# Geometric component in charge pumping: the neglect of diffusion

**Student:** The decay law for the geometric component looks closed to me. When the gate turns the channel off, the electrons repel each other into source and drain, and the peak overdrive falls as $V_0/(1+c\mu V_0t/L^2)$. What is left to question?

**Lecturer:** The word "repel". The law moves electrons by drift alone. Let us find the line where that enters, put diffusion back, and see what it does to a Si n-channel transistor 10 µm long whose gate falls in 50 ns.

**Student:** Then start with the conventions, so that I can object to them.

**Lecturer:** Let $x$ run along the channel from $0$ to $L$, and let $N(x,t)$ be the electrons per area. With $C$ the oxide capacitance per area and $q>0$ the elementary charge, define

$$V(x,t)=\frac{qN(x,t)}{C}\ge 0 .$$

This is the overdrive carried by the electrons still present. I take a long channel, a depletion charge uniform in $x$, and a constant mobility $\mu$. An electron's potential energy along the channel is then $qV$ plus a term independent of $x$, so the electrons move down the slope of $V$ with velocity $-\mu\,\partial_xV$.

**Student:** But the gate voltage keeps changing during the fall.

**Lecturer:** It shifts the energy equally at every $x$, so it exerts no force along the channel. I set $t=0$ when the gate crosses threshold. From then on source and drain act as perfect sinks, $V(0,t)=V(L,t)=0$. What happened before is contained in the initial profile.

## Where the assumption enters

**Student:** So the electron flux is $-\mu N\,\partial_xV$, and conservation of electrons gives

$$\partial_tV=\mu\,\partial_x(V\,\partial_xV)=\frac{\mu}{2}\,\partial_x^2(V^2).$$

**Lecturer:** That flux is the assumption. A density gradient also drives a diffusion flux $-D\,\partial_xN$, and you left it out. First finish your version, because we need its profile.

**Student:** I try $V=V_p(t)\,f(\xi)$ with $\xi=x/L$ and $f=1$ at the centre. Primes on $f$ mean $d/d\xi$. Separation gives

$$\dot V_p=-\frac{c\mu}{L^2}V_p^2,\qquad (f^2)''=-2cf .$$

With $g=f^2$, I multiply the second equation by $g'$ and integrate from the centre, where $g'=0$ and $g=1$:

$$g'^2=\frac{8c}{3}\left(1-g^{3/2}\right).$$

The distance from sink to centre is $1/2$, so

$$\frac12=\sqrt{\frac{3}{8c}}\int_0^1\frac{dg}{\sqrt{1-g^{3/2}}}=\sqrt{\frac{3}{8c}}\;\frac23\,B\!\left(\tfrac23,\tfrac12\right),$$

where $B$ is the beta function. Hence

$$c=\frac23\left[B\!\left(\tfrac23,\tfrac12\right)\right]^2=4.462.$$

If the profile at $t=0$ is $V_0f$, then

$$V_p=\frac{V_0}{1+\tau},\qquad \tau=\frac{c\mu V_0t}{L^2}.$$

**Lecturer:** Good. I shall call this $V_d=V_0/(1+\tau)$, with $d$ for drift. Now add the missing flux. For nondegenerate electrons the Einstein relation gives $D=\mu\phi_T$ with $\phi_T=k_BT/q$. Then

$$\partial_tV=\mu\,\partial_x\big[(V+\phi_T)\,\partial_xV\big].$$

The drift term carries the factor $V$ and the diffusion term the factor $\phi_T$. Your assumption is $V\gg\phi_T$.

**Student:** Which holds when the drain starts with a large overdrive.

**Lecturer:** At the start, yes, except close to the sinks, where $V$ goes to zero. And even at the centre, your own law sends $V_p$ to zero while $\phi_T$ stays put. The premise is undermined by the solution it produces.

## The first correction

**Student:** Then we need perturbation theory on a nonlinear equation. That sounds unpleasant.

**Lecturer:** One substitution removes most of the unpleasantness. Let $W=V+\phi_T$. Since $\phi_T$ is constant,

$$\partial_tW=\frac{\mu}{2}\,\partial_x^2(W^2).$$

This is the old equation. Diffusion has moved into the boundary and initial values: $W=\phi_T$ at the sinks, and $W=V_0f+\phi_T$ at $t=0$.

**Student:** So the boundary value has changed at first order in $\phi_T$.

**Lecturer:** The value of $W$ has. But the equation takes its second derivative of $W^2$, and at the sinks $W^2=\phi_T^2$, which is second order. Write $W=V_df+w$ and keep terms linear in $w$:

$$\partial_tw=\frac{\mu}{L^2}\,\partial_\xi^2(V_df\,w),\qquad fw=0\ \text{at the sinks},\qquad w=\phi_T\ \text{at }t=0.$$

With $\tau$ as the clock this reads

$$\partial_\tau w=\frac{1}{c(1+\tau)}\,\partial_\xi^2(fw).$$

If $\varphi(\xi)$ satisfies $(f\varphi)''=-c\lambda\varphi$, then $w=\varphi\,(1+\tau)^{-\lambda}$ is a solution.

**Student:** I know one such mode. For $\varphi=f$ your condition is my profile equation, with $\lambda=2$. But there must be infinitely many others.

**Lecturer:** They can be found by algebra. From your first integral,

$$f'^2=\frac{2c}{3}\,\frac{1-f^3}{f^2},\qquad f''=-\frac c3\left(1+\frac{2}{f^3}\right).$$

For a whole number $k\ge0$ these give

$$(f^{3k+2})''=c\left[2k(3k+2)f^{3k-2}-(3k+2)(2k+1)f^{3k+1}\right].$$

Take $f\varphi$ as $f^2$ times a polynomial in $f^3$. Each power then returns itself, divided by $f$, plus the next lower one. The system is triangular, and its diagonal entries give the exponents of the modes symmetric about the centre:

$$\lambda_k=(3k+2)(2k+1)=2,\ 15,\ 40,\dots$$

**Student:** So after the mode with exponent 2 comes one that decays as $(1+\tau)^{-15}$. How much of the initial $w=\phi_T$ goes into the slow mode?

**Lecturer:** The condition for $f\varphi$ is a Sturm–Liouville problem with weight $1/f$, so different modes satisfy $\int_0^1f\varphi_m\varphi_n\,d\xi=0$. Projecting the constant $\phi_T$ on $\varphi=f$ gives the coefficient $A\phi_T$ with

$$A=\frac{\int_0^1f^2\,d\xi}{\int_0^1f^3\,d\xi}=\frac{B(4/3,1/2)}{B(5/3,1/2)}=1.138.$$

The beta functions come from the same change of variable as in your calculation of $c$. At the centre $f=1$, and $V=W-\phi_T$. Keeping the slow mode,

$$\boxed{V_p\simeq\frac{V_0}{1+\tau}-\phi_T\left[1-\frac{A}{(1+\tau)^2}\right]}$$

**Student:** I object. At $\tau=0$ the bracket should vanish, because both descriptions start from $V_0$. Yours gives $1-A$.

**Lecturer:** At $\tau=0$ the faster modes must be included, and together they supply the missing $1-A$. The boxed form is for times at which $(1+\tau)^{-15}$ has become small.

**Student:** And what does the correction mean? It tends to the constant $-\phi_T$. I would have expected something that dies out.

**Lecturer:** It tends to a constant while the leading term shrinks. Divide one by the other:

$$\frac{V_d-V_p}{V_d}\simeq\frac{\phi_T}{V_0}\left[(1+\tau)-\frac{A}{1+\tau}\right].$$

The relative correction grows with time. At first order it is $V+\phi_T$, and no longer $V$, that follows the algebraic law at large $\tau$.

## How large it is

**Student:** Then give me numbers. You have 50 ns, so put $t$ equal to that.

**Lecturer:** That would grant the electrons too much time. In charge pumping the geometric component consists of channel electrons still present when holes arrive from the substrate and recombine with them. I model the gate fall as a linear ramp over the whole swing and let the holes arrive at flat band. The time for draining is then the part of the ramp between threshold and flat band:

$$t_w=t_f\,\frac{V_{th}-V_{fb}}{\Delta V_G}.$$

For this model transistor I assume a swing $\Delta V_G$ of 4 V and a threshold 1 V above flat band. That leaves $t_w=12.5$ ns.

**Student:** And the remaining parameters?

**Lecturer:** I assume a channel mobility of 400 cm²/(V s) and a peak overdrive $V_0$ of 0.2 V remaining at the threshold crossing, with profile $V_0f$. The temperature is 300 K, so $\phi_T=25.9$ mV. The results belong to this model.

| Quantity at the end of the draining time | Value |
|---|---|
| $\tau$ | 4.46 |
| Peak overdrive, drift alone | 36.6 mV |
| First correction from diffusion | −24.9 mV |
| Peak overdrive with first correction | 11.8 mV |
| Correction relative to drift value | −67.9 % |

**Student:** The correction removes more than half of the answer!

**Lecturer:** It does. And it becomes noticeable early. Setting the relative correction to 10 % and solving the quadratic equation for $1+\tau$ gives $t=1.46$ ns after the threshold crossing.

## Can such a large correction be trusted?

**Student:** Now I push back properly. You expanded in $\phi_T/V_d$, and at the end of the draining time that ratio is 0.706. The second-order term could be large too. Why should I believe the first?

**Lecturer:** You should not accept its digits on the strength of the expansion. But we can enclose the full drift-diffusion solution between two formulas. The tool is the comparison principle for this parabolic equation: if one nonnegative solution starts below another and stays below it at the sinks, it stays below it everywhere.

**Student:** Lower bound first.

**Lecturer:** Your separable solution with initial peak $V_0+\phi_T$ solves the equation for $W$. It starts at $(V_0+\phi_T)f$, which does not exceed $V_0f+\phi_T$ because $f\le1$. At the sinks it is zero, below $\phi_T$. Therefore

$$V_p\ \ge\ \frac{V_0+\phi_T}{1+c\mu(V_0+\phi_T)t/L^2}-\phi_T .$$

**Student:** And for the upper bound I would offer the drift law itself. Surely diffusion can only help the electrons out.

**Lecturer:** That is right here, since $f''<0$, but we can do better. Try $V=a(t)f(\xi)$ with $a(0)=V_0$. It lies above the solution if its time derivative is at least as large as the right side of the drift-diffusion equation:

$$\dot a f\ \ge\ -\frac{c\mu}{L^2}\left[a^2f+\phi_Ta\,\frac{1}{3}\left(1+\frac{2}{f^3}\right)\right].$$

For $0<f\le1$ the factor $\frac13(1+2/f^3)$ is at least $1$, hence at least $f$. So the choice

$$\dot a=-\frac{c\mu}{L^2}\left(a^2+\phi_Ta\right)$$

satisfies the inequality. Its solution is

$$V_p\ \le\ a(t)=\frac{\phi_T}{(1+\phi_T/V_0)\,e^{c\mu\phi_Tt/L^2}-1}.$$

**Student:** An exponential. So the algebraic tail is cut off.

**Lecturer:** Yes, and this bound proves it without an expansion. At the end of the draining time the enclosure is

$$11.5\ \text{mV}\ \le V_p\le\ 25.6\ \text{mV}.$$

The first-order value lies inside it, and the drift value lies above it. Diffusion therefore lowers the peak by at least 30.1 % and at most 68.5 % of the drift value.

**Student:** So the sign of the correction is secure, while its size is fixed only to lie between these two percentages.

**Lecturer:** That is what the bounds establish for these parameters.

The drift law is compared here with the first-order result and the two bounds, for $L=10$ µm, $\mu=400$ cm²/(V s), $V_0=0.2$ V and a temperature of 300 K. The curves run from 1 ns, when the faster modes have become small, to the end of the draining time. The drift curve stays above the upper bound, while the first-order curve stays inside the enclosure, close to its lower edge.

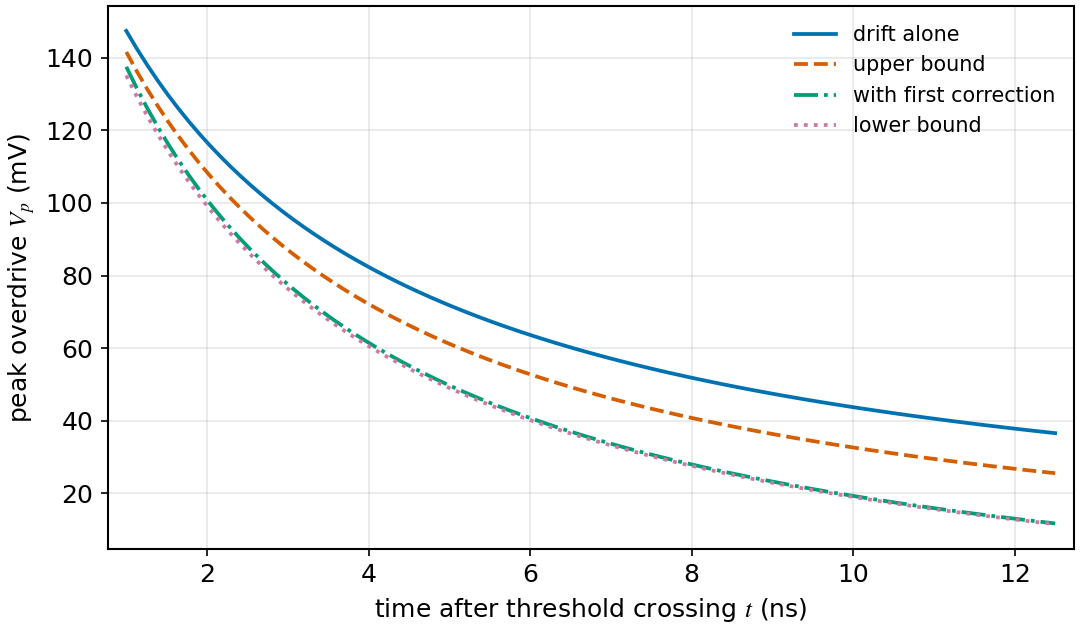

## When diffusion takes over

**Student:** Can I still have a single number for the handover? Something better than "near $k_BT/q$"?

**Lecturer:** Compare relative decay rates. With drift alone,

$$-\frac{\dot V_p}{V_p}=\frac{c\mu V_p}{L^2}.$$

In the opposite limit, $V\ll\phi_T$, the equation becomes $\partial_tV=\mu\phi_T\,\partial_x^2V$. Its slowest mode between perfect sinks is $\sin(\pi x/L)$, with decay rate $\pi^2\mu\phi_T/L^2$. The two rates are equal at

$$V_p=\frac{\pi^2}{c}\,\phi_T=2.21\,\phi_T,$$

which is 57.2 mV here.

**Student:** And the drift law ends below that value. So by the end of the draining time it has left the range in which its own premise holds.

**Lecturer:** Yes. Now carry that to the measurement. Under the drift law the remaining electrons number $(CL/q)V_d\int_0^1f\,d\xi$ per channel width. The upper bound has the same profile $f$ with $a$ in place of $V_d$. So in this model the drift law overstates the electrons left for recombination, and with them the geometric component per gate cycle, by a factor of at least 1.43.

**Student:** Then if I subtracted the drift-law value from a pumped charge to obtain the interface-trap part, I would subtract too much.

**Lecturer:** And report too few traps. In this model the subtraction needs the diffusion term.